## Valley interference at a single atomic step

### Premises and conventions

The growth axis is $z$, the cubic axes of the crystal are $x,y,z$, and $a$ is the cubic lattice constant. The crystal has the diamond structure, with atoms on a face-centred cubic lattice and on the same lattice displaced by $\boldsymbol\tau=(a/4)(1,1,1)$. An interface normal to $z$ has one step of height $a/4$, which separates a lower terrace A from a higher terrace B. The interface height is $h(x,y)=0$ on A and $h(x,y)=a/4$ on B. The derivation rests on the following premises.

1. **Valleys.** The electron occupies two conduction-band valleys at wave vectors $\pm\mathbf k_0=(0,0,\pm k_0)$. The Hamiltonian is real and independent of spin. Apart from spin, the Bloch state $\psi_+$ at $+\mathbf k_0$ is nondegenerate, and the Bloch state at $-\mathbf k_0$ is chosen as $\psi_-=\psi_+^*$.
2. **Envelope.** Both valleys share the real envelope $F(\mathbf r)=g(x,y)\,f(z-h(x,y))$, with $\iint g^2\,dx\,dy=1$ and $\int f^2\,dz=1$. The vertical profile therefore follows the interface rigidly. The states $|\pm\rangle$, with wave functions $F\psi_\pm$, are taken as orthonormal, and the low-energy space is their span.
3. **Coupling.** The matrix element between the valleys comes from a real interface potential $V(z-h)$, which has no other dependence on $x$ and $y$.
4. **Lateral smoothness.** In this matrix element $g^2$ is replaced by its average over each lateral square cell of side $a$, and the step follows cell edges. The replacement leaves the integral of $g^2$ over each terrace unchanged.

The fraction of the electron on terrace B is
$$p=\iint_{B}g^2\,dx\,dy ,\qquad 0\le p\le 1,$$
so the fraction on A is $1-p$.

### From the coupling to the splitting

Define the intervalley coupling as $\Delta=\langle +|V|-\rangle$. Because the Hamiltonian is real and the wave function of $|-\rangle$ is the complex conjugate of that of $|+\rangle$, the two diagonal elements are equal. Call their common value $\varepsilon$. In the basis $(|+\rangle,|-\rangle)$,
$$H=\begin{pmatrix}\varepsilon&\Delta\\ \Delta^*&\varepsilon\end{pmatrix}.$$
The characteristic equation is $(\varepsilon-E)^2-|\Delta|^2=0$, with roots $E=\varepsilon\pm|\Delta|$. The valley splitting is their difference,
$$E_v=2|\Delta| .$$
The phase of $\Delta$ drops out of the splitting, but it enters the eigenstates. With $\Delta=|\Delta|e^{i\varphi}$ these are
$$|v_\pm\rangle=\frac{1}{\sqrt2}\left(|+\rangle\pm e^{-i\varphi}|-\rangle\right).$$
Indeed, the off-diagonal part of $H$ sends $|+\rangle$ to $\Delta^*|-\rangle$ and $|-\rangle$ to $\Delta|+\rangle$. It therefore multiplies $|v_\pm\rangle$ by $\pm|\Delta|$.

A step changes the phase of the local coupling from one terrace to the other. An electron that covers both terraces adds two complex contributions, and their relative phase must be found first.

### Phase acquired over one atomic layer

A shift by $a/4$ along $z$ alone is not a lattice translation, so Bloch's theorem does not supply the phase directly. A screw operation of the diamond structure does. Let
$$S:\ (x,y,z)\mapsto\left(-y+\tfrac a4,\;x+\tfrac a4,\;z+\tfrac a4\right),$$
which is a quarter turn about $z$ followed by the translation $\boldsymbol\tau$. It maps each of the two atomic sublattices onto the other, so it is a symmetry of the crystal. The mirror operation
$$M:\ (x,y,z)\mapsto(y,x,z)$$
maps each sublattice onto itself and is also a symmetry.

Both operations leave the direction of $\mathbf k_0$ unchanged. Hence $\psi_+(S\mathbf r)$ and $\psi_+(M\mathbf r)$ are Bloch states with the same wave vector and energy as $\psi_+(\mathbf r)$. Since $\psi_+$ is nondegenerate, each is proportional to it:
$$\psi_+(S\mathbf r)=\mu\,\psi_+(\mathbf r),\qquad \psi_+(M\mathbf r)=m\,\psi_+(\mathbf r).$$
Both factors have modulus 1, because the operations preserve the norm.

Now form the conjugate operation $S'=MSM^{-1}$. Applying the three factors in turn gives
$$\psi_+(S'\mathbf r)=m\,\mu\,m^{-1}\psi_+(\mathbf r)=\mu\,\psi_+(\mathbf r).$$
In coordinates, $S'$ is the opposite quarter turn followed by the same translation $\boldsymbol\tau$. In the product $SS'$ the two rotations cancel, and what remains is a translation by $\boldsymbol\tau$ plus its quarter-turned copy:
$$SS'\mathbf r=\mathbf r+\frac a4(-1,1,1)+\frac a4(1,1,1)=\mathbf r+\left(0,\tfrac a2,\tfrac a2\right).$$
This is a translation of the face-centred cubic lattice. Bloch's theorem applies to it and fixes the square of $\mu$:
$$\mu^2=e^{ik_0a/2}.$$

The matrix element contains the product $w(\mathbf r)=\psi_+^*(\mathbf r)\psi_-(\mathbf r)$. From $\psi_-=\psi_+^*$ it follows that $\psi_-(S\mathbf r)=\mu^*\psi_-(\mathbf r)$, and therefore
$$w(S\mathbf r)=(\mu^*)^2w(\mathbf r)=e^{-ik_0a/2}\,w(\mathbf r).$$

Let $W(z)$ be the average of $w$ over a lateral square cell of side $a$. Since $\mathbf k_0$ has no lateral component, $w$ is periodic in $x$ and in $y$ with period $a$. The operation $S$ carries such a cell at height $z$ into a rotated and displaced square cell at height $z+a/4$, which is again a full period cell. The average over it is the same as over the original cell position at that height. Hence
$$W\!\left(z+\tfrac a4\right)=e^{-i\theta}\,W(z),\qquad \theta=\frac{k_0a}{2}.$$
This relation includes the periodic parts of the Bloch functions, whatever their detailed form. If $k_0=\kappa\,(2\pi/a)$, then $\theta=\pi\kappa$.

### Local coupling on each terrace

On a flat interface at height $h=0$, premises 2 to 4 give
$$\Delta_0=\int_{-\infty}^{\infty}f^2(z)\,V(z)\,W(z)\,dz .$$
It is assumed that this integral converges and that $\Delta_0\ne0$. For a flat interface at height $a/4$, both the envelope and the potential are displaced, while the crystal and thus $W$ stay in place. The substitution $z=z'+a/4$ gives
$$\begin{aligned}
\Delta_B&=\int_{-\infty}^{\infty}f^2\!\left(z-\tfrac a4\right)V\!\left(z-\tfrac a4\right)W(z)\,dz\\
&=\int_{-\infty}^{\infty}f^2(z')\,V(z')\,W\!\left(z'+\tfrac a4\right)dz'
=e^{-i\theta}\Delta_0 .
\end{aligned}$$
Thus the two flat terraces have equal splittings, $E_{v0}=2|\Delta_0|$, but couplings that differ in phase by $\theta$. The sign of this phase depends on which terrace is called the higher one and on which valley comes first in $\Delta$. The splitting derived below is even in $\theta$ and does not depend on these choices.

### Sum over the two terraces

For the stepped interface, number the lateral cells by $j$. Let $g_j^2$ be the average of $g^2$ in cell $j$, and let $h_j$ be the interface height there. Integration of $w$ over the cell gives $a^2W(z)$, so
$$\Delta=\sum_j a^2g_j^2\int_{-\infty}^{\infty}f^2(z-h_j)\,V(z-h_j)\,W(z)\,dz .$$
The inner integral equals $\Delta_0$ for cells on A and $e^{-i\theta}\Delta_0$ for cells on B. The corresponding sums of $a^2g_j^2$ are $1-p$ and $p$. Therefore
$$\frac{\Delta}{\Delta_0}=(1-p)+p\,e^{-i\theta}.$$

Take out the mean phase of the two terms:
$$\begin{aligned}
(1-p)+p\,e^{-i\theta}
&=e^{-i\theta/2}\left[(1-p)e^{i\theta/2}+p\,e^{-i\theta/2}\right]\\
&=e^{-i\theta/2}\left[\cos\frac\theta2+i(1-2p)\sin\frac\theta2\right].
\end{aligned}$$
In the last bracket, the cosine terms have total weight $(1-p)+p=1$ and the sine terms have weight $(1-p)-p=1-2p$. The squared modulus is
$$\left|\frac{\Delta}{\Delta_0}\right|^2=\cos^2\frac\theta2+(1-2p)^2\sin^2\frac\theta2 .$$
With $(1-2p)^2=1-4p(1-p)$ and $E_v=2|\Delta|$, the result is
$$\boxed{\;\rho(p)\equiv\frac{E_v}{E_{v0}}=\sqrt{1-4p(1-p)\sin^2\frac{\theta}{2}}\;},\qquad \theta=\frac{k_0a}{2}.$$

### Minimum, bounds and valley phase

**Minimum.** The expression with $(1-2p)^2$ shows that, for $\sin(\theta/2)\neq0$, the splitting is smallest at $p=1/2$. There
$$\rho_{\min}=\left|\cos\frac\theta2\right| .$$
The splitting vanishes if and only if $p=1/2$ and $\theta$ is an odd multiple of $\pi$. In that case the two terraces contribute with equal weight and opposite sign. For every other $\theta$ the step leaves a nonzero splitting at any $p$.

Three fixed phase differences, $\theta=\pi/3$, $2\pi/3$ and $5\pi/6$, are compared in the plot of $\rho$ against $p$. Each curve equals 1 when the electron lies on a single terrace and is lowest at $p=1/2$. The minimum falls from 0.866 for the smallest of these phase differences to 0.259 for the largest.

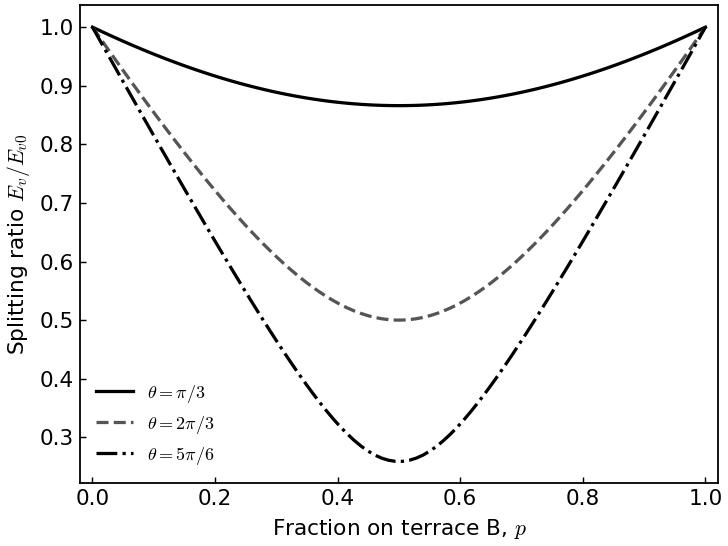

**Bounds near one terrace.** Write $q=1-2p$, so that $\rho=\sqrt{\cos^2(\theta/2)+q^2\sin^2(\theta/2)}$. This is the length of a vector whose components are linear in $q$, hence $\rho$ is a convex function of $q$ and also of $p$. A convex function lies on or above its tangent. Differentiation of $\rho^2$ gives
$$2\rho\,\frac{d\rho}{dp}=-4(1-2p)\sin^2\frac\theta2,
\qquad \left.\frac{d\rho}{dp}\right|_{p=0}=-2\sin^2\frac\theta2 .$$
A convex function also lies on or below its chord. The chord from $p=0$ to $p=1/2$ joins the values $1$ and $|\cos(\theta/2)|$. For $0\le p\le1/2$ these two statements give
$$1-2p\sin^2\frac\theta2\;\le\;\rho(p)\;\le\;1-2p\left(1-\left|\cos\frac\theta2\right|\right).$$
The lower bound is also the first-order expansion at $p=0$. A small fraction on the second terrace therefore reduces the splitting in first order in that fraction.

**Valley phase.** For $0<\theta<\pi$ the cosine of $\theta/2$ is positive, and the factored form of $\Delta/\Delta_0$ gives
$$\frac{\Delta}{\Delta_0}=\rho\,e^{-i\delta},\qquad
\delta(p)=\frac\theta2-\arctan\!\left[(1-2p)\tan\frac\theta2\right].$$
As $p$ rises from 0 to 1, the argument of the arctangent falls steadily, so $\delta$ rises from 0 to $\theta$. Moving the electron across the step thus restores the magnitude of the coupling but leaves its phase changed by $\theta$.

### Dependence on the dot position

Let the step lie along $x=0$, with terrace A at $x>0$ and terrace B at $x<0$. Take a model dot whose density, integrated over $y$, is Gaussian with centre $d$ and length $\ell$:
$$n(x)=\int_{-\infty}^{\infty}g^2(x,y)\,dy=\frac{1}{\ell\sqrt\pi}\,e^{-(x-d)^2/\ell^2}.$$
It is assumed that the gates move this density without changing its shape. With $s=(x-d)/\ell$, the fraction on B is
$$p=\int_{-\infty}^{0}n(x)\,dx=\frac1{\sqrt\pi}\int_{-\infty}^{-d/\ell}e^{-s^2}ds=\frac12\,\mathrm{erfc}\frac d\ell .$$
It follows that $1-2p=\mathrm{erf}(d/\ell)$, and the ratio becomes an explicit function of position:
$$\rho(d)=\sqrt{\cos^2\frac\theta2+\sin^2\frac\theta2\;\mathrm{erf}^2\frac d\ell}.$$
The minimum lies at $d=0$, where the dot is centred on the step. For $\sin(\theta/2)\ne0$, the ratio rises monotonically with $|d|$ and tends to 1, because $\mathrm{erf}^2(d/\ell)$ does so.

### Numerical illustration

Consider a model silicon dot that gates move from the centre of the step towards terrace A until 95 percent of the electron lies on A. The assumed parameters are a valley position $\kappa=k_0a/(2\pi)$ of 0.85, a flat-terrace splitting $E_{v0}$ of 0.2 meV and a dot length $\ell$ of 15 nm. The resulting values belong to this model.

The phase difference between the terraces is $\theta=\pi\kappa$, or 2.67 rad, so $\sin^2(\theta/2)$ is 0.946. At the end of the move, $p$ is 0.0500 and $4p(1-p)$ is 0.190. The boxed formula gives the following values.

| Dot position | $p$ | $E_v/E_{v0}$ | $E_v$ (meV) |
|---|---:|---:|---:|
| Centred on the step | 1/2 | 0.233 | 0.0467 |
| Moved onto terrace A | 0.0500 | 0.906 | 0.181 |

The required displacement follows from $\mathrm{erf}(d/\ell)=1-2p$, which gives $d/\ell$ equal to 1.16 and $d$ equal to 17.4 nm. The move raises the splitting by a factor of 3.88.

At the final position the splitting is still 9.4 percent below its flat-terrace value, although the fraction on terrace B is 5.0 percent. The bounds derived above place the ratio between 0.9054 and 0.9233, and the computed ratio of 0.9057 lies between them. The valley phase $\delta$ at this position is 0.0251 rad. The fraction left on B thus lowers the splitting by a larger percentage than the fraction itself, because its contribution opposes that of terrace A instead of merely being absent.